# Why does the oxygen chemical potential drop out of the Si suboxide ratio?

**Question**

I am modelling an SiO film annealed at 700 °C. Let $N_n$ be the number of Si atoms with $n$ oxygen and $4-n$ silicon neighbours, and let $E_n$ be the energy penalty of such an atom. For random bonds in equilibrium I was given

$$\frac{N_1N_3}{N_2^2}=\frac49\,\exp\!\left[-\frac{E_1+E_3-2E_2}{kT}\right].$$

How can this not depend on the oxygen chemical potential, when each $N_n$ does? Is there a model small enough to write out completely? And may I apply the formula to the whole film, even if it has silicon-rich and oxygen-rich regions?

**Answer**

The ratio describes the exchange $2\,\mathrm{Si}^{2+}\rightleftharpoons\mathrm{Si}^{1+}+\mathrm{Si}^{3+}$, where $\mathrm{Si}^{n+}$ denotes an atom with $n$ oxygen neighbours. Both sides have four Si–O bonds, so the chemical potential cancels. One tetrahedron is enough to show it. For the whole film you need one more condition, namely that all the atoms you count share one value of the effective link weight $\lambda$ defined below.

## One atom, four links, sixteen states

Take one Si atom with four links to its surroundings. Each link is either empty (a Si–Si bond) or holds one oxygen (a Si–O–Si bridge). The links exchange oxygen independently with a reservoir of chemical potential $\mu$ per O atom. Putting an oxygen into a link costs $\varepsilon$, apart from the penalty $E_n$, which depends on the total number $n$ of occupied links. Define

$$\lambda=e^{(\mu-\varepsilon)/kT},\qquad w_n=e^{-E_n/kT}.$$

There are $\binom4n$ ways to occupy $n$ links, and each has weight $\lambda^n w_n$. With the convention $E_0=E_4=0$, the sum over all sixteen states is

$$Z=1+4w_1\lambda+6w_2\lambda^2+4w_3\lambda^3+\lambda^4 .$$

The probabilities of the three suboxide states are therefore

$$p_1=\frac{4w_1\lambda}{Z},\qquad p_2=\frac{6w_2\lambda^2}{Z},\qquad p_3=\frac{4w_3\lambda^3}{Z}.$$

For many independent copies the mean numbers $N_n$ are proportional to $p_n$. Hence

$$K\equiv\frac{N_1N_3}{N_2^2}=\frac{4\cdot4}{6^2}\,\frac{\lambda\,\lambda^3}{(\lambda^2)^2}\,\frac{w_1w_3}{w_2^2}=\frac49\,e^{-\Delta/kT},\qquad \Delta=E_1+E_3-2E_2 .$$

The factor $4/9$ counts arrangements, the exponential contains the penalties, and $\lambda$ has gone.

The convention $E_0=E_4=0$ costs no generality. Adding $a+bn$ to every $E_n$ changes $\Delta$ by $2a-2a+b(1+3-4)=0$. The constant $a$ multiplies all weights equally, and $b$ can be absorbed in $\varepsilon$.

## Numbers for the SiO composition

I use assumed penalties $E_1=0.4$ eV, $E_2=0.5$ eV and $E_3=0.3$ eV, so the numbers below belong to this model. At 700 °C, $kT=0.0839$ eV and $\Delta=-0.300$ eV.

Each bridging oxygen has two Si neighbours, so half of it is assigned to each. The composition SiO$_x$ then has $x=\langle n\rangle/2$. For SiO we need $\langle n\rangle=2$, or $\sum_n(n-2)\binom4n w_n\lambda^n=0$, which gives

$$\lambda^4+2w_3\lambda^3-2w_1\lambda-1=0 .$$

The coefficients change sign once, so there is one positive root, $\lambda=0.990$. The table compares it with a lower and a higher activity.

| $\lambda$ | $x$ | $p_1$ (%) | $p_2$ (%) | $p_3$ (%) | $p_1p_3/p_2^2$ |
|---|---|---|---|---|---|
| 0.5 | 0.144 | 1.55 | 0.352 | 1.27 | 15.9 |
| 0.990 | 1 | 1.59 | 0.715 | 5.12 | 15.9 |
| 2 | 1.86 | 0.376 | 0.343 | 4.96 | 15.9 |

From the first row to the last, $\mu$ rises by $kT\ln(\lambda_{\rm last}/\lambda_{\rm first})=0.116$ eV. The populations change, but the last column does not. The general formula gives $K=15.9$, the same value. With all penalties zero it would be $4/9$; the negative $\Delta$ raises it, which favours $\mathrm{Si}^{1+}+\mathrm{Si}^{3+}$ over two $\mathrm{Si}^{2+}$.

## From one tetrahedron to a network

In a network, the far end of each link is another Si atom with its own penalty. Suppose the four links lead into four equivalent branches that do not meet again. Sum the weights of everything in one branch beyond the link, and call the result $A_1$ if the link is occupied and $A_0$ if it is empty. With $z=e^{(\mu-\varepsilon)/kT}$, the central atom has

$$p_n\propto\binom4n w_n\,(zA_1)^n A_0^{\,4-n}\propto\binom4n w_n\lambda^n,\qquad \lambda=\frac{zA_1}{A_0}.$$

This is the one-atom distribution with a new $\lambda$, so $K$ is unchanged.

The condition on the branches matters. Let two Si atoms share all four links, as in the periodically repeated primitive cell of the diamond lattice. Both atoms then have the same $n$, and each arrangement carries the penalty $2E_n$ per cell. The result is

$$\frac{N_1N_3}{N_2^2}=\frac49\,e^{-2\Delta/kT}=569$$

for the same assumed penalties. The chemical potential still cancels, but the exponent has doubled because the two ends are completely correlated.

## Can you count over the whole film?

You can if all the atoms share one $\lambda$. Suppose instead that the film has two regions, $a$ and $b$, with different $\lambda$. Each obeys $N_1N_3=KN_2^2$ separately. For the summed numbers,

$$\begin{aligned}(N_1^a+N_1^b)(N_3^a+N_3^b)={}&\left(\sqrt{N_1^aN_3^a}+\sqrt{N_1^bN_3^b}\right)^2\\&+\left(\sqrt{N_1^aN_3^b}-\sqrt{N_1^bN_3^a}\right)^2 .\end{aligned}$$

The first square equals $K(N_2^a+N_2^b)^2$. The second is positive, because $N_1/N_3=w_1/(w_3\lambda^2)$ differs between the regions. The ratio of the summed numbers is therefore larger than $K$.

For example, mix equal numbers of atoms from the first and last rows of the table. The summed populations give 24.8 instead of 15.9. If you inserted that value into the formula to find the penalties, you would get $\Delta=-0.337$ eV instead of the −0.300 eV that went into the model.

The ratio $N_1N_3/N_2^2$ of the summed numbers is plotted against the link weight $\lambda_b$ of region $b$, for equal numbers of atoms in the two regions, with $\lambda_a=0.5$, the temperature of 700 °C and the assumed penalties held fixed. It touches $K$ only where $\lambda_b=\lambda_a$ and lies above it on both sides. Towards large $\lambda_b$ it passes through a maximum, so the error does not keep growing with the difference between the regions.

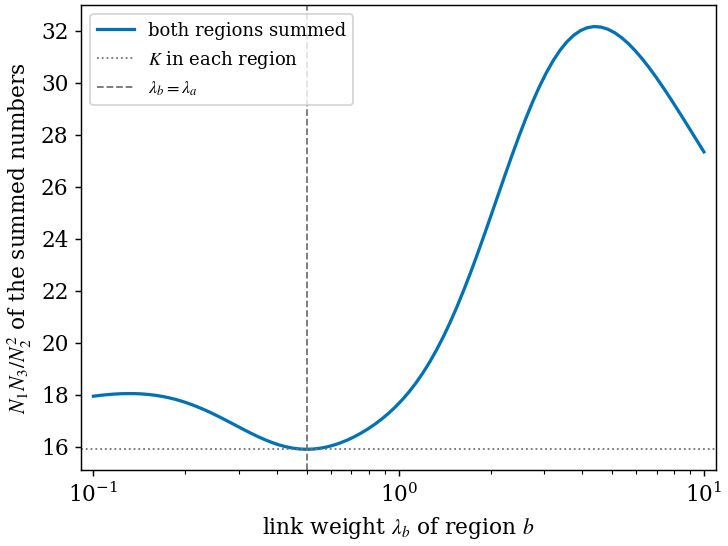

So for your film, apply the formula region by region, with the bond arrangement in equilibrium at the anneal temperature and the four branches around each atom equivalent and independent. Within each such region, the oxygen chemical potential enters the populations through the common $\lambda$, which cancels in their ratio $K$.